Dear colleague,

\v{S}kvor's damping coefficient for a perforated plate assumes that the gas in the gap is not compressed. When that assumption is dropped, the force on your gold membrane lags the velocity at first order in the frequency, and the damping falls at second order. I derive both corrections and bound their error.

Take one cell, a rigid annulus $a<r<b$ around a release hole, at a height $h$ above a fixed electrode. It approaches the electrode with speed $v\,e^{i\omega t}$ and an amplitude small compared with $h$. The gas is ideal and isothermal, with viscosity $\mu$ and ambient pressure $P$. Its flow is taken to be lubrication flow without inertia or wall slip, so an excess pressure $p$ drives a volume flux $-(h^3/12\mu)\,\partial p/\partial r$ per unit width. The hole offers no resistance, so $p=0$ at $r=a$, and no gas crosses $r=b$.

The relative change of density is $p/P$, and mass conservation, linearised in the motion, gives for the amplitudes
\begin{equation}\label{rey}
\frac{h^3}{12\mu}\,\frac{1}{r}\frac{d}{dr}\left(r\frac{dp}{dr}\right)=-v+i\omega\frac{h}{P}\,p .
\end{equation}
The assumption enters here: it removes the last term, the gas stored by compression. Put $x=r/b$, $\beta=a/b$ and $p=(12\mu b^2v/h^3)\,u(x)$. Then \eqref{rey} becomes
\begin{equation}\label{scaled}
(L+i\sigma)u=1,\qquad L=-\frac{1}{x}\frac{d}{dx}\,x\frac{d}{dx},\qquad \sigma=\frac{12\mu\omega b^2}{Ph^2},
\end{equation}
with $u(\beta)=0$ and $u'(1)=0$. Write $\langle g\rangle=2\int_\beta^1 g\,x\,dx$. The pressure force $F$ opposing the motion defines the damping $c$ and the gas stiffness $k$ of the cell:
\begin{equation}\label{force}
\frac{F}{v}=c+\frac{k}{i\omega}=\frac{12\pi\mu b^4}{h^3}\,\langle u\rangle .
\end{equation}

Expand $u=u_0-i\sigma u_1-\sigma^2u_2+\dots$, so that $Lu_0=1$, $Lu_1=u_0$ and $Lu_2=u_1$, each with the boundary conditions of $u$. The incompressible term is
\begin{equation}
u_0=\frac12\ln\frac{x}{\beta}-\frac{x^2-\beta^2}{4},
\end{equation}
and it yields \v{S}kvor's result,
\begin{equation}
c_0=\frac{12\pi\mu b^4}{h^3}\,K,\qquad K=\langle u_0\rangle=-\frac12\ln\beta-\frac38+\frac{\beta^2}{2}-\frac{\beta^4}{8}.
\end{equation}

Two integrations by parts show that $\langle g_1Lg_2\rangle=\langle g_2Lg_1\rangle$ for functions obeying these boundary conditions. The next coefficient is therefore $M=\langle u_1\rangle=\langle u_1Lu_0\rangle=\langle u_0^2\rangle$, or
\begin{equation}
M=\frac{1}{16}\left[4\ln^2\beta+(6-4\beta^2)\ln\beta+\frac{17}{6}-5\beta^2+\frac{5\beta^4}{2}-\frac{\beta^6}{3}\right].
\end{equation}
In the same way $N=\langle u_2\rangle=\langle u_0u_1\rangle$, a single quadrature once $Lu_1=u_0$ is integrated:
\begin{equation}
u_1=\frac{1}{16}\left[(2\beta^2-2x^2-3-4\ln\beta)\ln\frac{x}{\beta}+(2-\beta^2)(x^2-\beta^2)+\frac{x^4-\beta^4}{4}\right].
\end{equation}
Inserting $\langle u\rangle=K-i\sigma M-\sigma^2N+\dots$ in \eqref{force} gives the leading corrections,
\begin{equation}\label{lead}
k\simeq c_0\,\omega^2\tau,\qquad \tau=\frac{12\mu b^2}{Ph^2}\,\frac{M}{K},\qquad \frac{c_0-c}{c_0}\simeq\sigma^2\,\frac{N}{K}.
\end{equation}
To first order $F=c_0(1-i\omega\tau)v$. The force lags the velocity by the angle $\omega\tau$, which is also the ratio of the spring force to the damping force.

To bound the error of \eqref{lead}, expand $u$ in the Sturm--Liouville eigenfunctions $\phi_n$ of $L$, with $\langle\phi_n^2\rangle=1$ and eigenvalues $0<\lambda_1<\lambda_2<\dots$. With $w_n=\langle\phi_n\rangle^2$, equation \eqref{scaled} gives $\langle u\rangle=\sum_n w_n/(\lambda_n+i\sigma)$, so
\begin{equation}
-\mathrm{Im}\,\langle u\rangle=\sigma\sum_n\frac{w_n/\lambda_n^2}{1+\sigma^2/\lambda_n^2},\qquad
K-\mathrm{Re}\,\langle u\rangle=\sigma^2\sum_n\frac{w_n/\lambda_n^3}{1+\sigma^2/\lambda_n^2}.
\end{equation}
Replacing the denominators $1+\sigma^2/\lambda_n^2$ by one turns the sums into $M$ and $N$. Since no term is negative, \eqref{lead} overestimates both the stiffness and the loss of damping, by a factor of at most $1+\sigma^2/\lambda_1^2$. Now $\phi_1$ can be chosen positive and $u_0$ increases with $x$, so $\langle\phi_1\rangle=\lambda_1\langle\phi_1u_0\rangle\le\lambda_1u_0(1)\langle\phi_1\rangle$. Hence $1/\lambda_1\le u_0(1)$, and the factor is at most $1+\sigma^2u_0(1)^2$.

For a model of your membrane I assume $a=5\,\mu\mathrm{m}$, $b=20\,\mu\mathrm{m}$, $h=2\,\mu\mathrm{m}$ and a drive frequency $\omega/2\pi=20\,\mathrm{kHz}$. For the air I assume $\mu=1.8 \times 10^{-5}\,\mathrm{Pa\,s}$ and $P=100\,\mathrm{kPa}$. The numbers that follow belong to this model; no property of gold enters, because the cell is rigid and its motion is prescribed.

The geometry gives $K=0.349$, $M=0.140$ and $N=0.0567$, and the squeeze number is $\sigma=0.0271$. \v{S}kvor's coefficient is $c_0=4.74 \times 10^{-6}\,\mathrm{N\,s/m}$ per cell. The lag time is $\tau=86.9\,\mathrm{ns}$, so the gas stiffness is $k=0.00650\,\mathrm{N/m}$ per cell and the spring force is $1.09$ percent of the damping force. The damping itself falls by $0.0120$ percent. These two corrections exceed their values from the full solution of \eqref{scaled} by at most $0.0155$ percent of themselves.

At fixed frequency, \eqref{lead} makes the lag grow as $h^{-2}$, the fractional loss of damping as $h^{-4}$ and the stiffness as $h^{-5}$. If the gap of the model cell is halved, the spring force rises to $4.37$ percent of the damping force and the loss of damping to $0.191$ percent. Because \eqref{lead} is an upper bound, compression lowers the damping of the model cell by less than $1$ percent at all frequencies up to $183\,\mathrm{kHz}$ at the full gap, and up to $45.7\,\mathrm{kHz}$ at half the gap.

The leading corrections \eqref{lead} lie above the full solution of \eqref{scaled} at every frequency, but part from it visibly only as $\sigma$ approaches $\lambda_1=2.48$, which it reaches at $1.8\,\mathrm{MHz}$ in this model. The figure shows the spring term $k/\omega c_0$ and the loss of damping $(c_0-c)/c_0$ against frequency for the model cell at the full gap, $h=2\,\mu\mathrm{m}$. Where the loss reaches $1$ percent the two curves of each pair still nearly coincide, so the upper bound gives away little of the frequency range.

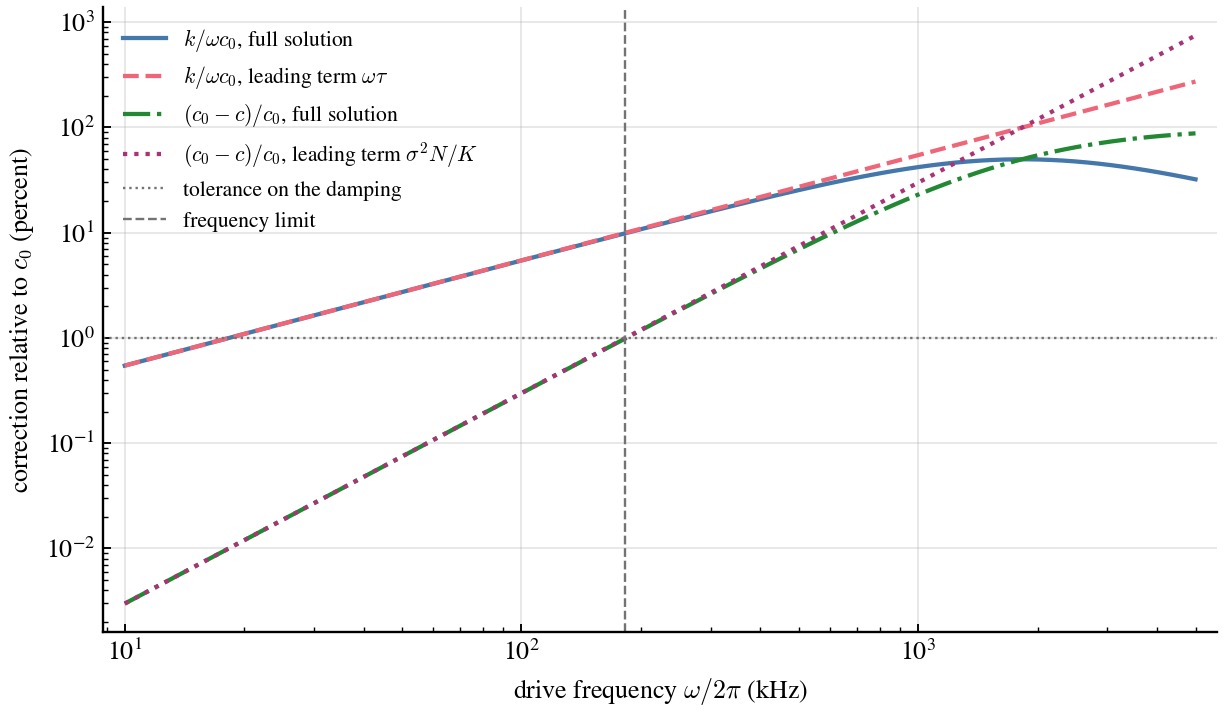

